# Work of adhesion and stiffness of resist debris from the onset of rolling

## The problem

Photoresist debris lies on silicon dioxide under a rinse liquid. It is modelled as smooth elastic spheres of radius $R$. Two experiments are made in the same liquid: a cantilever pulls spheres straight off the oxide and records the largest tensile force $P_c$, and a flow cell records the wall shear stress $\tau_c$ at which spheres start to roll. The data below are made up for this exercise and rounded as readings would be. The uncertainties are standard deviations, and the three errors are independent.

| Quantity | Value | Uncertainty |
|---|---|---|
| Radius $R$ | 300 nm | 3 nm |
| Pull-off force $P_c$ | 28.4 nN | 0.6 nN |
| Critical wall shear stress $\tau_c$ | 880 Pa | 15 Pa |

Find the work of adhesion $W$ and the contact stiffness $K=\tfrac43E^*$, with their errors. Here $1/E^*=(1-\nu_1^2)/E_1+(1-\nu_2^2)/E_2$, where $E_i$ and $\nu_i$ are the Young's moduli and Poisson ratios of debris and oxide. Then predict $\tau_c$ for debris of the same material with a radius of 200 nm.

## Step 1: contact radius under tension

Count the load $P$ as positive in tension. The Johnson–Kendall–Roberts (JKR) relation for the contact radius $a$ is

$$-P=\frac{Ka^3}{R}-\sqrt{6\pi WKa^3}.$$

With $u=\sqrt{Ka^3/R}$ it becomes the quadratic equation

$$u^2-\sqrt{6\pi WR}\,u+P=0.$$

Its roots are real up to the pull-off force

$$P_c=\tfrac32\pi WR.$$

Write $s=\sqrt{1-P/P_c}$. The larger root, which keeps a nonzero contact at $P=0$, gives

$$a=\left(\frac{RP_c}{K}\right)^{1/3}(1+s)^{2/3}.$$

## Step 2: resisting moment

The rolling criterion is a premise of the model: the contact resists with the largest value of $P\,a(P)$ over tensile loads. Since $P=P_c(1-s^2)$,

$$P\,a=P_c\left(\frac{RP_c}{K}\right)^{1/3}g(s),\qquad g(s)=(1-s)(1+s)^{5/3}.$$

The derivative is

$$g'(s)=\tfrac23(1+s)^{2/3}(1-4s).$$

It changes from positive to negative at $s=\tfrac14$, so the maximum lies at $P=\tfrac{15}{16}P_c$. Its value is $g_m=\tfrac34\left(\tfrac54\right)^{5/3}=$ 1.088.

## Step 3: moment of the flow

Let $\tau$ be the wall shear stress of the undisturbed flow. For creeping linear shear past a fixed sphere touching a plane, O'Neill's solution gives a drag $6\pi f_F\tau R^2$ and a torque about the centre $4\pi f_T\tau R^3$, with $f_F=$ 1.7005 and $f_T=$ 0.9440. The drag has the lever arm $R$ about the contact, and both contributions turn the sphere the same way. The total moment is

$$M=B\tau R^3,\qquad B=6\pi f_F+4\pi f_T=\text{43.92}.$$

Weight, lift and sliding are left out of the model. Setting $M$ equal to the resisting moment yields

$$B\tau_cR^3=g_mP_c\left(\frac{RP_c}{K}\right)^{1/3},$$

and inserting $P_c=\tfrac32\pi WR$ gives

$$\tau_c=C\,W^{4/3}K^{-1/3}R^{-4/3},\qquad C=\frac{g_m}{B}\left(\frac{3\pi}{2}\right)^{4/3}=\text{0.196}.$$

## Step 4: inversion

The flow experiment alone cannot separate the two parameters. Replacing $W$ by $\lambda W$ and $K$ by $\lambda^4K$ leaves $\tau_c$ unchanged, so at known $R$ it fixes the combination $W^4/K$. The pull-off force supplies the missing equation:

$$W=\frac{2P_c}{3\pi R},\qquad K=\left(\frac{g_m}{B}\right)^3\frac{P_c^4}{\tau_c^3R^8}.$$

The data give

- $W=$ 20.1 mJ/m²,
- $K=$ 0.221 GPa, hence $E^*=$ 0.166 GPa.

Because the oxide term in $1/E^*$ is positive, the debris modulus $E_1/(1-\nu_1^2)$ is larger than $E^*$.

The flow reading allows a whole curve of pairs $(W,K)$, whereas the pull-off reading fixes $W$ alone. The plot shows both constraints for $R=$ 300 nm, $\tau_c=$ 880 Pa and $P_c=$ 28.4 nN. They cross at the inferred pair, and the curve rises steeply there, as $W^4$, so a small shift in $W$ moves $K$ a long way.

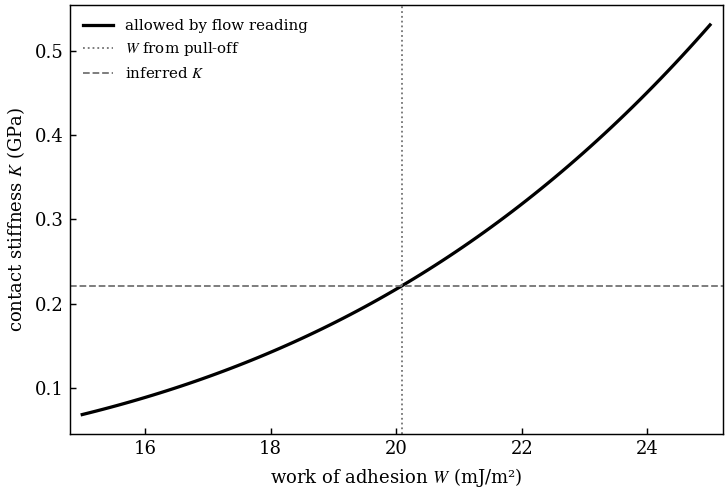

## Step 5: how the errors carry through

Both results are products of powers, so their logarithms are linear in those of the data:

$$\delta\ln W=\delta\ln P_c-\delta\ln R,$$

$$\delta\ln K=4\,\delta\ln P_c-3\,\delta\ln\tau_c-8\,\delta\ln R.$$

Let $p$, $q$ and $r$ be the standard deviations of $\ln P_c$, $\ln\tau_c$ and $\ln R$. To first order they are the relative uncertainties in the table. Independence of the three errors gives

$$\sigma_W^2=p^2+r^2,\qquad \sigma_K^2=16p^2+9q^2+64r^2,$$

$$\operatorname{cov}(\ln W,\ln K)=4p^2+8r^2.$$

| Source | Relative error, % | Share in $\sigma_W$, % | Share in $\sigma_K$, % |
|---|---|---|---|
| $P_c$ | 2.1 | 2.1 | 8.5 |
| $\tau_c$ | 1.7 | 0 | 5.1 |
| $R$ | 1.0 | 1.0 | 8.0 |

The shares add in squares. The totals are $\sigma_W=$ 2.3 % and $\sigma_K=$ 13 %. One standard deviation in $\ln K$ spans 0.195 to 0.251 GPa. The pull-off reading makes the largest contribution to $\sigma_K$, although the radius carries the highest power.

The inferred parameters are correlated, with coefficient

$$\rho=\frac{4p^2+8r^2}{\sigma_W\sigma_K}=\text{0.87}.$$

A pull-off reading that is too high raises both $W$ and $K$, and so does a radius that is too small.

## Step 6: prediction for smaller debris

For a new radius $R'$, taken as known, with the same $W$ and $K$,

$$\tau_c'=\tau_c\left(\frac{R}{R'}\right)^{4/3}.$$

At $R'=$ 200 nm this is 1510 Pa. The variance calculated from the inferred parameters is

$$\sigma_{\tau'}^2=\tfrac{16}{9}\sigma_W^2+\tfrac19\sigma_K^2-\tfrac89\operatorname{cov}(\ln W,\ln K)=q^2+\tfrac{16}{9}r^2.$$

The pull-off error cancels. The prediction has an error of 2.2 %, whereas dropping the covariance would give 5.3 %. The covariance therefore has to be reported along with $W$ and $K$.

## Step 7: consistency with the premises

**Shape.** At zero load $s=1$, so $a_0=(4RP_c/K)^{1/3}=$ 53.6 nm. JKR theory replaces the spherical profile by a parabola. At $a_0$ the ratio of parabolic to spherical height is $\tfrac12\left(1+\sqrt{1-a_0^2/R^2}\right)=$ 0.992.

**Range of adhesion.** JKR theory is the limit of a large Tabor parameter $\mu_T=\left[RW^2/(E^{*2}z_0^3)\right]^{1/3}$. With an assumed interaction range $z_0=$ 0.3 nm, the inferred values give $\mu_T=$ 5.5.

**Creeping flow.** For a model liquid with assumed density $\rho_l=$ 1000 kg/m³ and assumed viscosity $\eta=$ 0.001 Pa s, the shear rate is $\tau_c/\eta$. The particle Reynolds number is $\rho_l\tau_cR^2/\eta^2=$ 0.079, which is below one tenth.